# How far does the stress in a SnAgCu ball joint relax in a hot dwell, and how much creep strain does it gain?

## Question

A SnAgCu ball joint between a package and a board is held at 125 °C for $t_d$ = 600 s. Thermal mismatch has imposed a shear displacement $u$ that stays fixed during this dwell, and the initial shear stress is $\tau_0$ = 15 MPa.

I model the ball as a cylinder in uniform shear, in series with a linear spring representing package and board. The solder creeps at the steady rate

$$\dot\gamma_c=A\tau^n,\qquad A=\dot\gamma_r/\tau_r^{\,n},\qquad n>1,$$

where $\gamma_c$ is the engineering shear creep strain and $\tau>0$. These are my assumed model parameters at the dwell temperature:

| Parameter | Assumed value |
|---|---|
| Joint diameter $d$ | 0.4 mm |
| Joint height $h$ | 0.3 mm |
| Solder shear modulus $G$ | 12000 MPa |
| Spring constant per joint $k$ | 500 N/mm |
| Stress exponent $n$ | 5 |
| Reference stress $\tau_r$ | 10 MPa |
| Creep rate $\dot\gamma_r$ at $\tau_r$ | 0.0001 s⁻¹ |

How can the joint strain at all if $u$ is fixed? What are the stress, the creep strain gained and the dissipated energy at the end of the dwell, and how much more strain could a longer dwell give?

## Answer

Only the *sum* of the elastic and creep displacements is fixed. As the solder creeps, the elastic parts unload by the same amount, so the stress falls and the creep slows.

The premises are small strains, constant temperature, constant $G$, $k$ and $A$, and your steady creep law as the sole inelastic process. All numerical results belong to this model with its assumed parameters.

### 1. Series stiffness

The joint has cross-section $S=\pi d^2/4$ = 0.126 mm². The same force $\tau S$ passes through solder and spring, and their displacements add:

$$u=h\gamma_c+\frac{h\tau}{G}+\frac{\tau S}{k}.$$

Dividing by $h$ gives

$$\frac{u}{h}=\gamma_c+\frac{\tau}{K},\qquad \frac1K=\frac1G+\frac{S}{kh}.\tag{1}$$

Thus $K$ is a stress per unit shear strain of the joint. The spring contributes $kh/S$ = 1194 MPa, and

$K$ = [1/(12000 MPa) + 1/(1194 MPa)]⁻¹ = 1086 MPa.

### 2. Stress relaxation

Differentiate (1) at fixed $u$ and insert the creep law:

$$\dot\tau=-K\dot\gamma_c=-KA\tau^n.\tag{2}$$

Separating variables and integrating from the start of the dwell,

$$\int_{\tau_0}^{\tau}\frac{d\tau'}{\tau'^{\,n}}=-KAt\quad\Rightarrow\quad \tau^{1-n}=\tau_0^{1-n}+(n-1)KAt.$$

Solving for the stress gives

$$\boxed{\tau(t)=\tau_0\left[1+(n-1)KA\tau_0^{\,n-1}t\right]^{-1/(n-1)}}\tag{3}$$

The bracket equals $1+t/t_*$, with

$$t_*=\frac{\tau_0}{(n-1)K\dot\gamma_0},\qquad \dot\gamma_0=A\tau_0^n=\dot\gamma_r\left(\frac{\tau_0}{\tau_r}\right)^n.$$

The initial creep rate is $\dot\gamma_0$ = 7.59 × 10⁻⁴ s⁻¹, so

$t_*$ = 15 MPa / (4 × 1086 MPa × 7.59 × 10⁻⁴ s⁻¹) = 4.55 s.

At the end of the dwell the bracket is 132.9. Dividing $\tau_0$ by its fourth root gives **$\tau(t_d)$ = 4.42 MPa**.

### 3. Creep strain and its ceiling

Equation (1) has the same left side at times $0$ and $t$. Subtraction gives the creep strain gained:

$$\boxed{\Delta\gamma_c(t)=\frac{\tau_0-\tau(t)}{K}<\frac{\tau_0}{K}}\tag{4}$$

The inequality holds because (3) is positive at every finite time. Since $\tau\to0$ as $t\to\infty$, the strain approaches the ceiling $\tau_0/K$ = 1.38 %. For your dwell,

$\Delta\gamma_c$ = (15 MPa − 4.42 MPa) / (1086 MPa) = **0.975 %**,

which is a creep displacement $h\,\Delta\gamma_c$ = 2.92 µm.

| Time (s) | Stress (MPa) | Strain gained (%) | Share of ceiling (%) |
|---|---|---|---|
| 10 | 11.2 | 0.348 | 25.2 |
| 60 | 7.73 | 0.670 | 48.5 |
| 600 | 4.42 | 0.975 | 70.5 |
| 1800 | 3.36 | 1.07 | 77.6 |

Tripling the dwell multiplies the strain by 1.10, and no dwell can multiply it by more than 1.42.

A fraction $f$ of the ceiling is reached when $\tau=(1-f)\tau_0$. By (3), this takes

$$t_f=t_*\left[(1-f)^{-(n-1)}-1\right].$$

Half of the ceiling needs 68.2 s, whereas nine tenths needs 4.55 × 10⁴ s.

### 4. Dissipated energy

By (2), $d\gamma_c=-d\tau/K$. The creep work per unit solder volume is therefore

$$w=\int\tau\,d\gamma_c=\frac{1}{2}\,\frac{\tau_0^2-\tau(t_d)^2}{K},$$

which gives **$w$ = 9.46 × 10⁴ J/m³**. By (1), $\frac{1}{2}(Sh/K)\,\tau^2$ is the elastic energy of solder and spring together, so the work equals the elastic energy released. The spring supplies the fraction $KS/(kh)$ = 91.0 % of it.

### 5. Effect of the surroundings

With a rigid package and board, $k\to\infty$ and $K=G$. For the same $\tau_0$ and dwell, (3) and (4) then give a final stress of 2.43 MPa and a strain gain of 0.105 %. At equal initial stress, the joint on the compliant spring thus keeps a higher stress and gains 9.3 times as much creep strain, because each unit of stress lost requires a creep strain $1/K$.

The rise in strain on the compliant spring stretches over several decades of time, and at $t_d$ = 600 s it has covered only 70.5 % of the way to its ceiling of 1.38 %. The curves show (4) on a logarithmic time axis for $k$ = 500 N/mm and for rigid surroundings, both with $\tau_0$ = 15 MPa and $n$ = 5. The rigid curve stays below its own ceiling $\tau_0/G$ = 0.125 %, however long the dwell lasts.

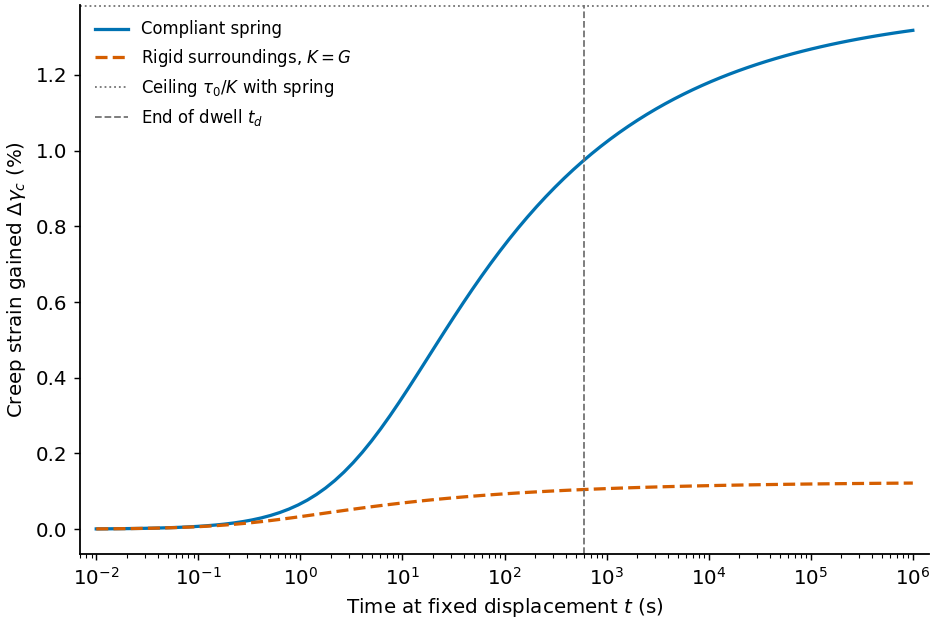

